TRANSFORMATION BETWEEN HUND'S CASES (a) AND (b)

Problem

A diatomic molecule is in an electronic term of spin S whose orbital angular momentum has the projection Λ on the internuclear axis. Its rotational Hamiltonian is H_rot = B(J − S)², where J is the total angular momentum and B > 0.

1. Expand the case (b) states in case (a) states by coupling in the laboratory frame and rotating the spin into the molecular frame. Show that the matrix of coefficients is orthogonal and diagonalises H_rot.
2. Obtain the same result from the commutation relations in the molecular frame, without rotation matrices.
3. State what each route assumes.
4. Apply the result to a model of the X ³Σg⁻ term of O₂ with a spin-spin constant λ.

Premises and conventions

Angular momenta are in units of ħ, and N = J − S is the angular momentum apart from spin. The symbols J², S² and N² denote operators, with eigenvalues J(J+1), S(S+1) and N(N+1). The laboratory axes are X, Y, Z. The molecular axes x, y, z are right-handed, with z along the internuclear axis. The sign ∑ denotes a sum, and Σ is the spin projection on z. The physical premises are these.

P1. The orbital motion of electrons and nuclei is represented by functions of three Euler angles, as for a symmetric top, with N_z fixed at the integer Λ. The electronic and vibrational factor is common to all states and is not written.

P2. The spin has a fixed value S. Its laboratory components commute with N and with the orientation of the molecular axes. There is no nuclear spin.

P3. B is a constant, and the Hamiltonian contains no coupling to other electronic or vibrational states.

Clebsch–Gordan coefficients are real, with Condon–Shortley phases. The 3j symbol, written with its two rows separated by a semicolon, is defined by

⟨j₁ m₁ j₂ m₂|j m⟩ = (−1)^(j₁−j₂+m) √(2j+1) (j₁ j₂ j; m₁ m₂ −m).   (1)

An exchange of two columns multiplies it by (−1)^(j₁+j₂+j), and so does a reversal of the signs of all three projections.

A block is the set of states with given Λ, S, J and laboratory projection M, where J − S is an integer and J + S ≥ |Λ|. It has two bases:

case (a): |a; Σ⟩ = |Λ; S Σ; J Ω M⟩, with S_z = Σ and J_z = Ω = Λ + Σ;
case (b): |b; N⟩ = |Λ; N S J M⟩, with N² = N(N+1).

The conditions |Σ| ≤ S and |Ω| ≤ J let Σ run in unit steps from −min(S, J+Λ) to min(S, J−Λ). The sum of these two minima is the smallest of 2S, 2J, J+S−Λ and J+S+Λ. The number of case (a) states is therefore

d = J + S + 1 − max(|J−S|, |Λ|).   (2)

The triangle rule and N ≥ |Λ| let N run from max(|J−S|, |Λ|) to J + S, which is also d values.

Result to be proved

With the phases of the kets specified in each derivation,

|b; N⟩ = ∑_Σ C(Σ,N) |a; Σ⟩,
C(Σ,N) = (−1)^(N−S+Ω) √(2N+1) (J S N; Ω −Σ −Λ),  Ω = Λ + Σ.   (3)

The exponent is an integer, because N, Λ and Σ − S are integers. If A is the matrix of (J − S)² in the case (a) basis, the d × d matrix C satisfies

CᵀC = CCᵀ = 1,  Cᵀ(BA)C = diag[B N(N+1)].   (4)

Solution 1. Laboratory coupling and rotation matrices

Step 1. Rotational functions. Let R, with Euler angles φ, θ, χ, be the active rotation that carries the laboratory axes into the molecular axes. For an angular momentum j define

U(R) = exp(−iφ j_Z) exp(−iθ j_Y) exp(−iχ j_Z),
D^j(m,k; R) = ⟨j m|U(R)|j k⟩,
F^j(m,k) = √[(2j+1)/(8π²)] D^j(m,k; R)*.   (5)

The argument R is omitted where no other rotation occurs. By the orthogonality theorem for rotation matrices, the F^j(m,k) are orthonormal with the measure sin θ dφ dθ dχ, the values of j being all integers or all half-integers.

A rotation G of the molecule turns a function f(R) into f(G⁻¹R). The group law and the unitarity of D give

D^j(m,k; G⁻¹R)* = ∑_m′ D^j(m′,m; G) D^j(m′,k; R)*.

This is the transformation law of a state with angular momentum j and laboratory projection m. The generator of rotations about the molecular axis is −i∂/∂χ, and F^j(m,k) is its eigenfunction with eigenvalue k.

Step 2. The case (b) states. Let |S m⟩ be spin states quantised along Z. Rotations of the molecule that leave these states unchanged are generated by N. Hence F^N(n,Λ)|S m⟩ has N² = N(N+1), N_Z = n and N_z = Λ. By P2, N and S are commuting angular momenta. Coupling them in the order N, S gives

|b; N⟩ = ∑_(n,m) ⟨N n S m|J M⟩ F^N(n,Λ) |S m⟩,   (6)

where the sum runs over n + m = M.

Step 3. The case (a) states. The spin state with projection Σ on the molecular axis is the rotated state

|S Σ; R⟩ = U(R)|S Σ⟩ = ∑_m D^S(m,Σ) |S m⟩.   (7)

Since D is unitary, the inverse relation is

|S m⟩ = ∑_Σ D^S(m,Σ)* |S Σ; R⟩.   (8)

The total angular momentum J rotates molecule and spin together, turning a spin-valued function Ψ(R) into U(G)Ψ(G⁻¹R). Because U(G)U(G⁻¹R) = U(R), this operation turns f(R)|S Σ; R⟩ into f(G⁻¹R)|S Σ; R⟩. In such a product J therefore acts on the factor f and leaves the rotated spin state unchanged. By Step 1 the state with quantum numbers J, M and Ω is

|a; Σ⟩ = F^J(M,Ω) |S Σ; R⟩.   (9)

It has N_z = J_z − S_z = Ω − Σ, so P1 requires Ω = Λ + Σ. For half-integer S both factors in (9) change sign when an Euler angle increases by 2π, and their product is single-valued.

Step 4. Rotation of the spin. Insert (8) and (5) into (6):

|b; N⟩ = √[(2N+1)/(8π²)] ∑_Σ ∑_(n,m) ⟨N n S m|J M⟩ [D^N(n,Λ) D^S(m,Σ)]* |S Σ; R⟩.   (10)

The two rotation matrices have the same argument, so their product is given by the Clebsch–Gordan series,

D^N(n,Λ) D^S(m,Σ) = ∑_j ⟨N n S m|j M⟩ ⟨N Λ S Σ|j Ω⟩ D^j(M,Ω).

The coefficients are real, so the series holds for the complex conjugates too. The sum over n and m in (10) is then the orthonormality relation

∑_(n,m) ⟨N n S m|J M⟩ ⟨N n S m|j M⟩ = δ(j,J),

which selects the term j = J. What remains is

|b; N⟩ = √[(2N+1)/(8π²)] ∑_Σ ⟨N Λ S Σ|J Ω⟩ D^J(M,Ω)* |S Σ; R⟩.

The normalisation factor in (9) contains 2J + 1 in place of 2N + 1. Comparison with (9) therefore gives

C(Σ,N) = √[(2N+1)/(2J+1)] ⟨N Λ S Σ|J Ω⟩.   (11)

Step 5. The 3j form. By (1), the factor √(2J+1) cancels and

C(Σ,N) = (−1)^(N−S+Ω) √(2N+1) (N S J; Λ Σ −Ω).

Exchange the first and third columns, and then reverse all projections. The symbol becomes (J S N; Ω −Σ −Λ). Each operation contributes (−1)^(N+S+J), and N + S + J is an integer, so the two signs cancel. This proves (3).

Step 6. Orthogonality and diagonal form. The states (6) are orthonormal, because the functions F, the laboratory spin states and the Clebsch–Gordan vectors are orthonormal. The states (9) are orthonormal, because the spin states (7) are orthonormal at each R and F is normalised. The real matrix C thus obeys CᵀC = 1. It is square by (2), so CCᵀ = 1 as well, and the inverse transformation is

|a; Σ⟩ = ∑_N C(Σ,N) |b; N⟩.   (12)

Every term of (6) is an eigenfunction of N² = (J − S)² with eigenvalue N(N+1). In the case (a) basis this reads AC = C diag[N(N+1)]. Multiplication from the left by BCᵀ completes the proof of (4).

Solution 2. Operator algebra in the molecular frame

Step 7. Commutators. Let e_α, with α = x, y, z, be the unit vectors along the molecular axes. The indices p, q, r label laboratory components, and repeated indices are summed. Each of e_α, S and J is a vector operator W under overall rotations:

[J_p, W_q] = i ε_pqr W_r.

It follows that the scalar product of two of them commutes with every J_p. The molecular components J_α = e_α·J and S_α = e_α·S are such scalar products, so they conserve J and M. The components of the axes commute with one another, and therefore

[J_α, J_β] = [e_αp, J_β] J_p = e_βq [e_αp, J_q] J_p = −i ε_qpr e_βq e_αr J_p = −i (e_α × e_β)·J.

By P2 the axes commute with S, so [S_α, S_β] = i (e_α × e_β)·S. The scalar S_β commutes both with J_p and with e_αp, and hence with J_α. For right-handed axes the three results are

[J_α, J_β] = −i ε_αβγ J_γ,  [S_α, S_β] = +i ε_αβγ S_γ,  [J_α, S_β] = 0.   (13)

The commutator [J_p, e_αp] vanishes, so the order of the factors in e_α·J is immaterial. The completeness relation e_αp e_αq = δ_pq then shows that J², S² and N² are the sums of the squares of their molecular components.

Step 8. Ladder operators. Put J₊ = J_x + iJ_y and J₋ = J_x − iJ_y, and define S₊ and S₋ likewise. From (13),

[J_z, J₊] = −J₊,  [J_z, J₋] = +J₋,
J₋J₊ = J² − J_z(J_z − 1),  J₊J₋ = J² − J_z(J_z + 1).

The first line shows that J₊ lowers Ω and J₋ raises it. The second line gives the norms of the resulting states. The spin operators obey the ordinary algebra, so S₊ raises Σ.

At fixed J, M and S, take the (2J+1)(2S+1) states |Ω, Σ⟩ with all values of Ω and Σ. Choose their phases so that the ladder elements are positive:

J₊|Ω, Σ⟩ = √[(J+Ω)(J−Ω+1)] |Ω−1, Σ⟩,
J₋|Ω, Σ⟩ = √[(J−Ω)(J+Ω+1)] |Ω+1, Σ⟩,
S₊|Ω, Σ⟩ = √[(S−Σ)(S+Σ+1)] |Ω, Σ+1⟩,
S₋|Ω, Σ⟩ = √[(S+Σ)(S−Σ+1)] |Ω, Σ−1⟩.   (14)

The case (a) states of the block are |a; Σ⟩ = |Λ+Σ, Σ⟩.

Step 9. The matrix to be diagonalised. Since J_α and S_β commute,

(J − S)² = J² + S² − 2J_z S_z − (J₋S₊ + J₊S₋).

The term J₋S₊ raises both Ω and Σ by one, and J₊S₋ lowers both by one. The difference Ω − Σ = Λ is conserved, so the operator maps the block into itself. Its matrix is real, symmetric and tridiagonal:

A(Σ,Σ) = J(J+1) + S(S+1) − 2ΩΣ,
A(Σ+1,Σ) = A(Σ,Σ+1) = −√[(J−Ω)(J+Ω+1)(S−Σ)(S+Σ+1)].   (15)

Step 10. Reversal of J. Define K_α = −J_α. The first relation of (13) becomes

[K_α, K_β] = +i ε_αβγ K_γ.

Thus K is an ordinary angular momentum of magnitude J that commutes with S, and its projection is κ = −Ω. The operator K₊ = −J₊ raises κ, but by (14) its matrix elements are negative. Condon–Shortley phases require positive elements, and an alternating sign supplies them:

|κ, Σ⟩_K = (−1)^(J−Ω) |Ω, Σ⟩,  κ = −Ω.   (16)

Indeed, the sign in (16) changes when Ω is lowered by one, and this change cancels the minus sign in K₊ = −J₊:

K₊|κ, Σ⟩_K = √[(J−κ)(J+κ+1)] |κ+1, Σ⟩_K.

The states (16) are therefore a standard product basis for the two angular momenta K and S.

Step 11. Addition of K and S. The sum T_α = K_α + S_α is an ordinary angular momentum. Since T_α = −(J_α − S_α) = −N_α,

T² = (J − S)²,  T_z = −Λ.

By the addition theorem for angular momenta, T² has the eigenvalues N(N+1) with N = |J−S|, …, J+S, and each multiplet occurs once. A multiplet contains one state with T_z = −Λ if N ≥ |Λ| and none otherwise. The spectrum of A thus consists of the d distinct numbers N(N+1) with N from max(|J−S|, |Λ|) to J + S. The normalised eigenvectors are

∑_Σ ⟨J −Ω S Σ|N −Λ⟩ |−Ω, Σ⟩_K = ∑_Σ (−1)^(J−Ω) ⟨J −Ω S Σ|N −Λ⟩ |a; Σ⟩.   (17)

Each has definite N, S, J, M and Λ. As the eigenvalues are distinct, it is the case (b) state up to a phase factor.

Step 12. The 3j form. Choose that factor to be (−1)^(J+S−Λ), a sign common to the whole block. Since (J−Ω) − (J+S−Λ) = −(S+Σ), the coefficients become

C(Σ,N) = (−1)^(S+Σ) ⟨J −Ω S Σ|N −Λ⟩.   (18)

By (1), the Clebsch–Gordan coefficient equals (−1)^(J−S−Λ) √(2N+1) (J S N; −Ω Σ Λ). Reversing the projections gives (J S N; Ω −Σ −Λ) and the further sign (−1)^(J+S+N). Each of the three exponents is an integer and may be taken with either sign, so they can be combined as

(S+Σ) − (J−S−Λ) + (J+S+N) = (N−S+Ω) + 4S.

The number 4S is even. Hence (18) is the coefficient in (3).

Step 13. Orthogonality and diagonal form. The columns of C are real normalised eigenvectors of the real symmetric matrix (15), and they belong to d distinct eigenvalues. They are therefore orthonormal and complete, and CᵀAC = diag[N(N+1)]. This proves (4) a second time.

Solution 3. What each route assumes

Common ground. Both routes use P1 and P2, the Condon–Shortley phases and the symmetries of the 3j symbol. P3 makes BA the whole rotational Hamiltonian of the block. The result holds for integer or half-integer S, for any integer Λ, and for blocks in which |Ω| ≤ J removes some values of Σ. The matrix C contains no molecular constant. Equations (3) and (12) therefore remain valid as a change of basis when further terms acting within the block are added to the Hamiltonian.

Route 1. This route assumes the explicit wavefunctions (5), (6) and (9). It uses the group law, the unitarity and orthogonality of the rotation matrices, and the Clebsch–Gordan series. The angular momenta that it adds are N and S, in laboratory components. It needs neither the commutators (13) nor the elements (15). The phases of the case (a) states are fixed by (7) and (9), and the sign of each column of C is fixed by the coupling order N, S in (6).

Route 2. This route assumes that the molecular axes are mutually commuting vector operators that form a right-handed triad and commute with S. It uses the ladder phases (14) and the addition theorem, and needs no wavefunction. The angular momenta that it adds are −J and S, in molecular components. A single ladder operator changes Ω − Σ, so the route works in the space of all symmetric-top projections and returns to the given Λ through the conservation law of Step 9. The eigenvalue problem fixes the ratios within each column of C and leaves the phase of the column free. That phase is the choice made in Step 12.

Agreement of the phases. The two routes refer to the same case (a) basis if the states (9) obey (14). A rotation by the angle η about e_α turns R into RG_α(η), where G_α(η) is the rotation about the corresponding laboratory axis. Hence J_α acts on f(R) as −i d/dη of f(RG_α(η)) at η = 0. With the standard angular momentum matrices j_α one has D(RG_α) = D(R) exp(−iη j_α), and (5) gives

J_α F^J(M,Ω) = ∑_Ω′ F^J(M,Ω′) ⟨J Ω′|j_α|J Ω⟩*.

The matrices j_x and j_z are real and j_y is imaginary. So J₊ has the matrix of j₋, and J₋ has that of j₊. By (7), S_α has the standard matrix in the rotated spin states. These are the relations (14).

Change of convention. Multiply each case (a) state by (−1)^(S−Σ). Also couple in the order S, N, which multiplies each case (b) state by (−1)^(N+S−J). Since (N−S+Ω) + (S−Σ) − (N+S−J) = J − S + Λ, the coefficients in these bases are

C′(Σ,N) = (−1)^(J−S+Λ) √(2N+1) (J S N; Ω −Σ −Λ).   (19)

The same change reverses the sign of the off-diagonal elements in (15). Thus (3) belongs with negative off-diagonal elements of (J − S)², and (19) with positive ones.

Solution 4. A model ³Σg⁻ term

Step 14. The transformation. Here Λ = 0, S = 1 and Ω = Σ. For J ≥ 1 put

Q = J(J+1),  u = √[(J+1)/(2J+1)],  v = √[J/(2J+1)].

With rows and columns in the order Σ = +1, 0, −1, equation (15) gives

A =
[ Q,  −√(2Q),  0 ]
[ −√(2Q),  Q+2,  −√(2Q) ]
[ 0,  −√(2Q),  Q ].   (20)

In the same order, the columns of (3) are

N = J−1:  (u/√2, v, u/√2),
N = J:  (−1/√2, 0, 1/√2),
N = J+1:  (v/√2, −u, v/√2).   (21)

They are orthonormal because u² + v² = 1. The identities v√Q = Ju and u√Q = (J+1)v show that (20) multiplies them by Q − 2J, Q and Q + 2J + 2. These factors are (J−1)J, J(J+1) and (J+1)(J+2), as (4) requires.

For J = 1 the column N = 0 is (1, 1, 1)/√3, with eigenvalue zero. The corresponding column of (19) is (1, −1, 1)/√3. Its expectation value in the matrix (20) is 16/3, so the two conventions cannot be mixed.

For J = 0 the block has the single state Σ = 0, N = 1, with C = −1 and A = 2.

Step 15. The spin-spin term. The model Hamiltonian is

H = B(J − S)² + (2λ/3)(3S_z² − S²),

with λ constant and no spin-rotation term. The second term is diagonal in case (a). It equals 2λ/3 for Σ = ±1 and −4λ/3 for Σ = 0, so it is 2λ/3 minus 2λ times the projector on Σ = 0. Its case (b) elements follow from the middle row of C:

H(N,N′) = [B N(N+1) + 2λ/3] δ(N,N′) − 2λ C(0,N) C(0,N′).

With (21) the nonzero elements are

H(J−1,J−1) = B J(J−1) − (2λ/3)(J−1)/(2J+1),
H(J,J) = BQ + 2λ/3,
H(J+1,J+1) = B(J+1)(J+2) − (2λ/3)(J+2)/(2J+1),
H(J−1,J+1) = H(J+1,J−1) = V = 2λ√Q/(2J+1).   (22)

The state N = J is an eigenstate for every λ, with energy BQ + 2λ/3. The single state with J = 0 has the energy 2B − 4λ/3.

Step 16. The coupled pair. The diagonal elements for N = J ± 1 are Ē ± Δ, where

Ē = B(Q+1) − λ/3,  Δ = B(2J+1) − λ/(2J+1).

The eigenvalues are Ē ± ρ with ρ² = Δ² + V². Using (2J+1)² = 4Q + 1, one finds ρ² = B²(2J+1)² − 2Bλ + λ², and so

E± = B(Q+1) − λ/3 ± ρ,  ρ = √[(B−λ)² + 4B²Q].   (23)

In case (a) the same pair is spanned by (|a; +1⟩ + |a; −1⟩)/√2 and |a; 0⟩. By (20) their diagonal elements are Ē − (B−λ) and Ē + (B−λ), and their coupling is −2B√Q. This gives (23) again.

Within the pair, the projector on the lower level is ½[1 − (H − Ē)/ρ]. Its diagonal elements give the weight w_b of N = J+1 and the weight w_a of Σ = 0 in that level:

w_b = ½(1 − Δ/ρ) = V²/[2ρ(ρ+Δ)],
w_a = ½[1 + (λ−B)/ρ].   (24)

For λ = 0 these are w_b = 0 and w_a = v², the values for the case (b) state N = J−1. For λ/B → +∞ at fixed J, w_a tends to 1, and the lower level becomes the case (a) state Σ = 0. For J → ∞ at fixed B and λ, V tends to λ while ρ and Δ grow as 2BJ. Then w_b falls as [λ/(4BJ)]², and the level approaches case (b).

Step 17. Numerical values. Take the assumed constants B = 1.5 cm⁻¹ and λ = 2 cm⁻¹, with energies expressed as wavenumbers. The values below are those of this model. Let its two nuclei be identical and of spin zero. By the exchange rule for homonuclear molecules, their interchange multiplies a case (b) state of a Σg⁻ term by (−1)^(N+1), so Bose symmetry admits the odd values of N. Each odd J then has the single level N = J, and each even J ≥ 2 has the pair (23). Equations (23) and (24) give:

J | E₋ (cm⁻¹) | E₊ (cm⁻¹) | w_b | w_a
2 | 2.468 | 17.199 | 0.0180 | 0.534
4 | 17.408 | 44.259 | 0.00551 | 0.519
10 | 134.365 | 197.302 | 0.00101 | 0.508

Without the spin-spin term, the three levels with N = 1 coincide at 2B = 3.000 cm⁻¹. With it they lie at 0.333 cm⁻¹ for J = 0, at 4.333 cm⁻¹ for J = 1, and at 2.468 cm⁻¹ for J = 2. For J = 2 the diagonal element in (22) is 2B − 2λ/15 = 2.733 cm⁻¹. The coupling to N = 3 lowers the level from this value by ρ − Δ = 0.265 cm⁻¹ and leaves it with the weight 1 − w_b = 0.982 in the case (b) state N = 1.

The weight 1 − w_b of the case (b) state N = J−1 in the lower level is compared below with the weight w_a of the case (a) state Σ = 0, for J = 2 and J = 10, as λ is varied in (24) at fixed B = 1.5 cm⁻¹. With increasing λ the case (b) weight falls from 1 towards v², while the case (a) weight rises from v² towards 1. The two are equal at λ = (2J+1)B, which is 7.5 cm⁻¹ for J = 2 and 31.5 cm⁻¹ for J = 10, so at the assumed λ = 2 cm⁻¹ both levels lie on the case (b) side.

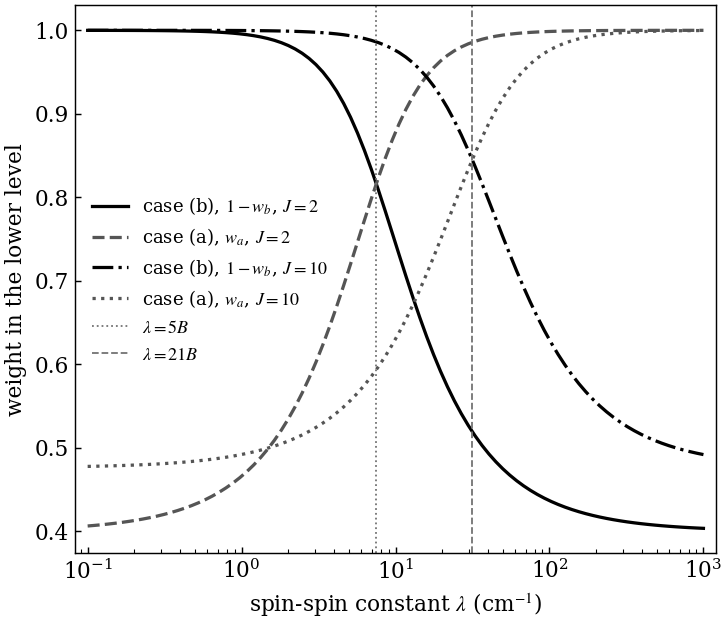

